# The series law for the etch rate

## Premises

**Student:** The etchant has to reach the surface and then react there, so I would take the slower of the two steps and call its speed the etch rate. Why should I need a formula that contains both?

**Lecturer:** Both steps depend on one unknown, the concentration of etchant at the surface, and neither has a definite rate until that is found. To find it, take a solid with a flat, uniform surface, and measure $z$ from that surface into the liquid. Let $c(z)$ be the molar concentration of etchant and $c_s=c(0)$ its surface value. The flux $J$ is the number of moles of etchant consumed per unit area and time, counted positive toward the surface. The etch rate $v$ is the thickness of solid removed per unit time. We make six premises.

1. The temperature is uniform and the liquid has constant density. The etchant is a single, neutral, dilute species that is carried by the flow, diffuses by Fick's law with a constant coefficient $D$, and does not react within the liquid.
2. The bath holds the concentration at $c_b$ at a distance $z=L$, which may be infinite. The concentration and the normal velocity $u(z)$ of the liquid do not vary along the surface, and the flow is imposed from outside.
3. The surface reaction is irreversible and of first order, with a constant $k>0$. Its products dissolve and change neither $k$ nor $D$, and the surface stores no etchant.
4. Each formula unit of the solid consumes $n$ molecules of etchant, and the solid has molar volume $V_m$.
5. The concentration profile is steady.
6. The flow caused by the dissolution itself is left out, so that $u(0)=0$.

Premise 3 is the statement

$$J=k\,c_s. \tag{1}$$

**Student:** A first-order constant should be an inverse time. In (1) it cannot be.

**Lecturer:** It is an inverse time when the rate is counted per volume. Here the rate is counted per area, so $k$ is a flux divided by a concentration, and that is a velocity.

## From flux to etch rate

**Student:** Then why is $k$ not the velocity of the surface?

**Lecturer:** The surface moves at the speed that the balance of matter dictates. In a time $dt$ an area $A$ loses the volume $Av\,dt$, which contains $Av\,dt/V_m$ moles of solid. By premise 4 this takes $nAv\,dt/V_m$ moles of etchant. By the definition of the flux, the same amount is $JA\,dt$. Equating the two gives

$$J=Nv,\qquad N=\frac{n}{V_m}. \tag{2}$$

Thus $N$ is the number of moles of etchant consumed per volume of solid, and the surface moves at $v=kc_s/N$. The ratio $c_b/N$ is a pure number: it is the volume of solid that a unit volume of the bath can dissolve.

## The mass-transfer coefficient

**Student:** For the supply you will want to write $J=k_m(c_b-c_s)$. But I can define a coefficient $k_m$ that way for any process at all. The equation is empty unless $k_m$ is independent of the reaction.

**Lecturer:** That independence follows from the transport equation. In the steady state, convection and diffusion balance at each point of the liquid. Flow parallel to the surface contributes nothing to this balance, because $c$ has no gradient in that direction. With primes for derivatives in $z$,

$$D\,c''=u(z)\,c'. \tag{3}$$

This is a linear first-order equation for the gradient $c'$, and its solution is

$$c'(z)=c'(0)\exp\left[\frac1D\int_0^z u(s)\,ds\right].$$

Integrate once more, from the surface to the bath:

$$c_b-c_s=c'(0)\,\delta,\qquad \delta\equiv\int_0^L\exp\left[\frac1D\int_0^z u(s)\,ds\right]dz. \tag{4}$$

We require the length $\delta$ to be finite. At the surface $u=0$, so the etchant arrives there by diffusion. Fick's law gives the flux along $+z$ as $-Dc'(0)$, and the flux toward the surface is therefore $J=Dc'(0)$. Eliminating $c'(0)$ with (4),

$$J=k_m(c_b-c_s),\qquad k_m=\frac{D}{\delta}. \tag{5}$$

The definition of $\delta$ contains the flow, the distance $L$ and the diffusion coefficient. It contains neither $k$ nor $c_b$, which is the independence you asked for.

**Student:** Still, $D/\delta$ is what I would get for a motionless layer of thickness $\delta$. Have you assumed that the liquid next to the solid stands still?

**Lecturer:** That is one case of (4). With $u=0$ and finite $L$, the exponential equals one, $\delta=L$, and the profile is a straight line. Call this the film model. For a second case, let the liquid flow onto the surface from an infinite bath, with normal velocity $u=-az^2$ and radial velocity $u_r=arz$. Here $r$ is the distance from the axis of the flow, and $a>0$ measures the stirring. Both components vanish on the surface, and the flow is incompressible because

$$\frac1r\frac{\partial(ru_r)}{\partial r}+\frac{\partial u}{\partial z}=2az-2az=0.$$

The integrand of (4) is now $\exp(-az^3/3D)$. The substitution $y=az^3/3D$ turns the integral into a gamma function:

$$\delta=\frac13\left(\frac{3D}{a}\right)^{1/3}\int_0^\infty y^{-2/3}e^{-y}\,dy=\Gamma(4/3)\left(\frac{3D}{a}\right)^{1/3}.$$

Hence

$$k_m=\frac{D^{2/3}\,(a/3)^{1/3}}{\Gamma(4/3)}. \tag{6}$$

This liquid moves at every height above the surface, and yet (5) holds. By (4), $\delta$ is the distance at which the tangent to the profile at the surface reaches $c_b$. By (6), an eightfold increase of $a$ halves that distance and doubles $k_m$.

## The series law

**Student:** Now I have two expressions for the flux, (1) and (5). What forces them to agree?

**Lecturer:** The surface stores no etchant, so what arrives is consumed:

$$k\,c_s=k_m(c_b-c_s).$$

Collect the terms in $c_s$ and define the Damköhler number $\mathrm{Da}$:

$$c_s=\frac{k_m c_b}{k+k_m}=\frac{c_b}{1+\mathrm{Da}},\qquad \mathrm{Da}\equiv\frac{k}{k_m}. \tag{7}$$

Putting this into (1) gives $J=kk_mc_b/(k+k_m)$. Divide numerator and denominator by $kk_m$, and convert the flux to an etch rate with (2):

$$\boxed{\,v=\frac{c_b/N}{\dfrac1k+\dfrac1{k_m}}\,} \tag{8}$$

This is the series law. It holds under premises 1 to 6, for any ratio $k/k_m$ and any such flow with finite $\delta$.

**Student:** Why do the reciprocals add, and not the coefficients themselves?

**Lecturer:** The two steps carry the same flux and divide the concentration between them. Equation (5) says that transport needs the drop $c_b-c_s=J/k_m$. Equation (1) says that the reaction needs the remainder, $c_s=J/k$. In the sum the unknown $c_s$ cancels and leaves $c_b=J(1/k+1/k_m)$. We call $1/k$ the reaction resistance and $1/k_m$ the transport resistance, so that $\mathrm{Da}$ is the transport resistance divided by the reaction resistance.

## Which step controls

**Student:** Then how wrong is my rule of taking the slower step?

**Lecturer:** Define the rate that each step would allow if the other had no resistance: $v_r=kc_b/N$ for the reaction and $v_d=k_mc_b/N$ for the transport. Equation (8) becomes

$$v=\frac{v_r}{1+\mathrm{Da}}=\frac{v_d}{1+1/\mathrm{Da}}. \tag{9}$$

For $\mathrm{Da}\ll1$, the surface concentration tends to $c_b$ and $v$ tends to $v_r$, which does not contain the flow. This is reaction control. For $\mathrm{Da}\gg1$, the ratio $c_s/c_b$ tends to zero and $v$ tends to $v_d$, which does not contain $k$. This is diffusion control. Your rule takes the smaller of $v_r$ and $v_d$, so it is too high by the factor $1+\mathrm{Da}$ when $\mathrm{Da}\le1$ and by $1+1/\mathrm{Da}$ when $\mathrm{Da}\ge1$. Its largest error is a factor of 2, at $\mathrm{Da}=1$.

**Student:** Diffusion control looks contradictory. If $c_s$ goes to zero, (1) says that the reaction stops, and yet you claim the highest rate that the flow permits.

**Lecturer:** Hold $k_m$ fixed and let $k$ grow. By (7), $c_s$ falls while the product $kc_s=k_mc_b\,\mathrm{Da}/(1+\mathrm{Da})$ rises to the finite limit $k_mc_b$. The depleted surface is what makes the drop $c_b-c_s$, and with it the supply, as large as it can be.

**Student:** But the two fluxes are equal at every $\mathrm{Da}$, so neither step is slower. What does "control" mean?

**Lecturer:** Define it by the response of the rate to a change in each coefficient. From (8), $\ln v=\ln(c_b/N)-\ln(1/k+1/k_m)$, and differentiation gives

$$X_r\equiv\frac{\partial\ln v}{\partial\ln k}=\frac{1}{1+\mathrm{Da}},\qquad X_d\equiv\frac{\partial\ln v}{\partial\ln k_m}=\frac{\mathrm{Da}}{1+\mathrm{Da}}. \tag{10}$$

Each of these is that step's share of the total resistance, and $X_r+X_d=1$. The step with the larger share controls the rate, and the shares are equal at $k=k_m$.

## Separating the two resistances

**Student:** Suppose I double the etchant concentration and the rate doubles. Does that not show that the first-order reaction is in control?

**Lecturer:** It does not, because (8) is proportional to $c_b$ at every $\mathrm{Da}$. One way to separate the resistances is to change one of them. Invert (8):

$$\frac{c_b}{Nv}=\frac1k+\frac{\delta}{D}. \tag{11}$$

Plotted against $\delta$, the left side is a straight line with intercept $1/k$ and slope $1/D$. For the flow that led to (6), it is a straight line against $a^{-1/3}$ with the same intercept. Two rates suffice to find $\mathrm{Da}$. If halving $\delta$ multiplies the rate by $g$, then (9) gives

$$g=\frac{1+\mathrm{Da}}{1+\mathrm{Da}/2},\qquad\text{so that}\qquad \mathrm{Da}=\frac{2(g-1)}{2-g}, \tag{12}$$

where $\mathrm{Da}$ is the value before the change. The factor $g$ runs from 1 under reaction control to 2 under diffusion control.

**Student:** I could vary the temperature instead and read the activation energy of the reaction from the slope.

**Lecturer:** That slope mixes the two steps. Assume that $k\propto e^{-E_r/RT}$ and $k_m\propto e^{-E_d/RT}$, where $R$ is the gas constant and $T$ the temperature, and that the prefactors, $c_b$ and $N$ do not depend on $T$. Define the apparent activation energy as $E_{\mathrm{app}}=RT^2\,d\ln v/dT$. The chain rule and (10) give

$$E_{\mathrm{app}}=X_rE_r+X_dE_d=\frac{E_r+\mathrm{Da}\,E_d}{1+\mathrm{Da}}. \tag{13}$$

You recover $E_r$ in the limit $\mathrm{Da}\to0$. Since $\mathrm{Da}\propto e^{-(E_r-E_d)/RT}$, heating raises $\mathrm{Da}$ when $E_r>E_d$, and the apparent activation energy then moves toward $E_d$.

**Student:** At least the ratio of the rates of two crystal faces should be a property of the chemistry, since they share the bath.

**Lecturer:** Take two separate flat samples with constants $k_1>k_2$ and the same $k_m$, $c_b$ and $N$. Dividing their rates,

$$\frac{v_1}{v_2}=\frac{1/k_2+1/k_m}{1/k_1+1/k_m}=\frac{k_1}{k_2}\,\frac{k_m+k_2}{k_m+k_1}. \tag{14}$$

The first form shows that the ratio exceeds 1, and the second that it is below $k_1/k_2$. It tends to $k_1/k_2$ when $k_m\gg k_1$ and to 1 when $k_m\ll k_2$. For separate flat samples, an equal transport resistance therefore brings the ratio of the rates closer to 1.

## The steady state and the moving surface

**Student:** I still object to premise 5. At the moment of immersion the surface sees the full concentration $c_b$, which is not the value in (7).

**Lecturer:** We can find how fast that memory fades in the film model, keeping the other premises. Let $\phi(z,t)$ be the departure from the steady profile. The equations are linear, so $\phi$ obeys $\partial_t\phi=D\,\partial_z^2\phi$, with $\phi=0$ at $z=\delta$ and $D\,\partial_z\phi=k\phi$ at $z=0$. Separation of variables gives modes that vanish at $z=\delta$:

$$\phi\propto\sin\left[\mu\left(1-\frac z\delta\right)\right]\exp\left(-\frac{\mu^2Dt}{\delta^2}\right).$$

The surface condition requires $-(D\mu/\delta)\cos\mu=k\sin\mu$. Since $k\delta/D=\mathrm{Da}$, this reads

$$\mu\cot\mu=-\mathrm{Da}. \tag{15}$$

A constant or growing mode would have a straight line or a hyperbolic sine in place of the sine. Its slope and value at $z=0$ would have opposite signs, which the surface condition forbids. For $0<\mu\le\pi/2$ the left side of (15) is not negative, and between $\pi/2$ and $\pi$ it falls from zero to minus infinity. The lowest root $\mu_1$ therefore lies between $\pi/2$ and $\pi$.

This is a regular Sturm–Liouville problem, so the modes are orthogonal and complete. The root-mean-square departure across the film then decays at least as fast as $e^{-t/\tau}$, where

$$\tau=\frac{\delta^2}{\mu_1^2D}<\frac{4\delta^2}{\pi^2D}. \tag{16}$$

In the film model, premise 5 amounts to the condition $t\gg\tau$.

**Student:** Premise 6 looks worse. You calculate how fast the surface moves while ignoring its motion in the transport equation.

**Lecturer:** Then restore the motion, again for a steady film, and call the resulting rate $v_w$. In the frame of the surface, solid arrives at speed $v_w$ and liquid leaves at a speed $w$. Conservation of mass gives $w=\beta v_w$, where $\beta$ is the density of the solid divided by that of the liquid. Let the film keep its thickness $\delta$, with $u=w$ throughout it.

The net flux toward the surface is now $J=Dc'-wc$, and in the steady state it is the same at every $z$. The solution with $c(0)=c_s$ is

$$c(z)=\left(c_s+\frac Jw\right)e^{wz/D}-\frac Jw.$$

Set $c(\delta)=c_b$, use $c_s=J/k$ and $J=Nv_w$, and define $P=w\delta/D=\beta v_w/k_m$. The result is

$$\frac{c_b}{Nv_w}=\frac{e^P}{k}+\frac{e^P-1}{P}\,\frac1{k_m}, \tag{17}$$

which returns to (11) as $P\to0$.

**Student:** But $P$ contains the unknown rate, so you cannot yet say that it is small.

**Lecturer:** We can bound it without solving. The factor $(e^P-1)/P$ is the mean of $e^{Ps}$ over $0\le s\le1$, so it lies between 1 and $e^P$. The right side of (17) thus lies between the total resistance $1/k+1/k_m$ and $e^P$ times that resistance. In terms of the rate $v$ from (8), this means $ve^{-P}<v_w<v$. Since $v<v_d$ by (9), we also have $P<\beta v_d/k_m=\beta c_b/N$. With $1-e^{-P}<P$, it follows that

$$0<\frac{v-v_w}{v}<\beta\,\frac{c_b}{N}. \tag{18}$$

In the film model, premise 6 is therefore justified at every $\mathrm{Da}$ when the bath is dilute in the sense $\beta c_b/N\ll1$.

## Illustration: GaAs in dilute bromine–methanol

**Lecturer:** Take a film model of GaAs in methanol containing $c_b$ = 10 mol/m³ of bromine. Assume the overall reaction

$$\mathrm{GaAs}+3\,\mathrm{Br_2}\to\mathrm{GaBr_3}+\mathrm{AsBr_3},$$

with dissolved products, so that the assumed value of $n$ is 3. Assume also $V_m$ = 27 cm³/mol, $D$ = 2 × 10⁻⁹ m²/s, $k$ = 100 µm/s and $\delta$ = 50 µm. Because these parameters are assumed, the results belong to the model and are not measured properties of GaAs.

**Student:** With three bromine molecules in the equation, should the rate not be of third order?

**Lecturer:** The overall equation counts the bromine consumed and enters through $N$. The dependence of the rate on concentration is the separate premise 3.

Equation (2) gives $N$ = 1.11 × 10⁵ mol/m³, so $c_b/N$ = 9.00 × 10⁻⁵. Equation (5) gives $k_m$ = 40 µm/s, and hence $\mathrm{Da}$ = 2.50. The reaction by itself would allow $v_r$ = 9 nm/s, and the transport by itself $v_d$ = 3.60 nm/s. The series law (8) gives

**$v$ = 2.57 nm/s,**

with a surface concentration of 2.86 mol/m³. Transport holds the larger share of the resistance, $X_d$ = 0.714, and your rule of the slower step is too high by the factor 1.40.

**Student:** Then thinning the film should gain me more than speeding up the reaction.

**Lecturer:** It does: halving $\delta$ multiplies the rate by 1.56, whereas doubling $k$ multiplies it by 1.17. For a range of assumed film thicknesses, with the other parameters fixed, (7) and (8) give:

| $\delta$ (µm) | $\mathrm{Da}$ | $c_s/c_b$ | $v$ (nm/s) |
|---|---|---|---|
| 200 | 10 | 0.0909 | 0.818 |
| 50 | 2.50 | 0.286 | 2.57 |
| 20 | 1 | 0.500 | 4.50 |
| 2 | 0.100 | 0.909 | 8.18 |

Control passes from transport to reaction as $\delta$ falls through $D/k$ = 20 µm, and the rate then approaches $v_r$ from below.

Compared with the series law (8), your rule of the slower step is too high at every film thickness, as the plot of both rates against $\delta$ shows for $c_b$ = 10 mol/m³, $k$ = 100 µm/s and the same $D$ and $N$. The rule follows the constant $v_r$ in thin films and $v_d\propto1/\delta$ in thick ones, and the series law approaches it at both ends. At $\delta$ = 20 µm, where $\mathrm{Da}=1$, the rule has a corner and is too high by its largest factor, 2, while the series law passes smoothly from one regime to the other.

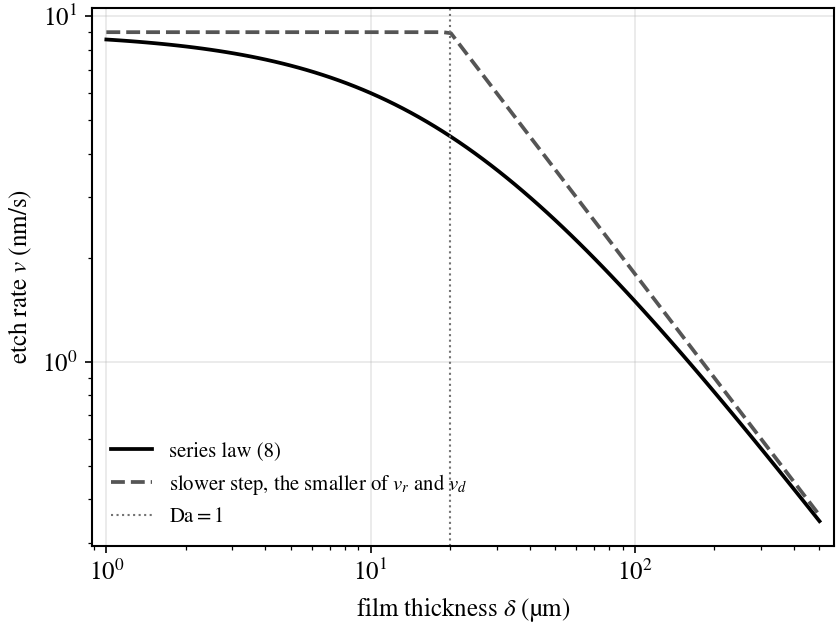

Return to the film of 50 µm. With assumed activation energies $E_r$ = 50 kJ/mol and $E_d$ = 15 kJ/mol, (13) gives $E_{\mathrm{app}}$ = 25 kJ/mol at the temperature to which the parameters refer. For a second face with an assumed constant of 25 µm/s, the ratio of the constants is 4, but (14) gives a ratio of rates of 1.86.

**Student:** And do these numbers satisfy the two conditions that you derived?

**Lecturer:** The lowest root of (15) is $\mu_1$ = 2.38, so $\tau$ = 0.221 s, below the bound of 0.507 s in (16). The steady rate applies to etch times long compared with this. With an assumed density ratio $\beta$ = 7, solving (17) gives a rate lower than that of (8) by 0.029 %, within the bound of 0.063 % from (18). To that accuracy, the series law gives the steady etch rate of the model, 2.57 nm/s.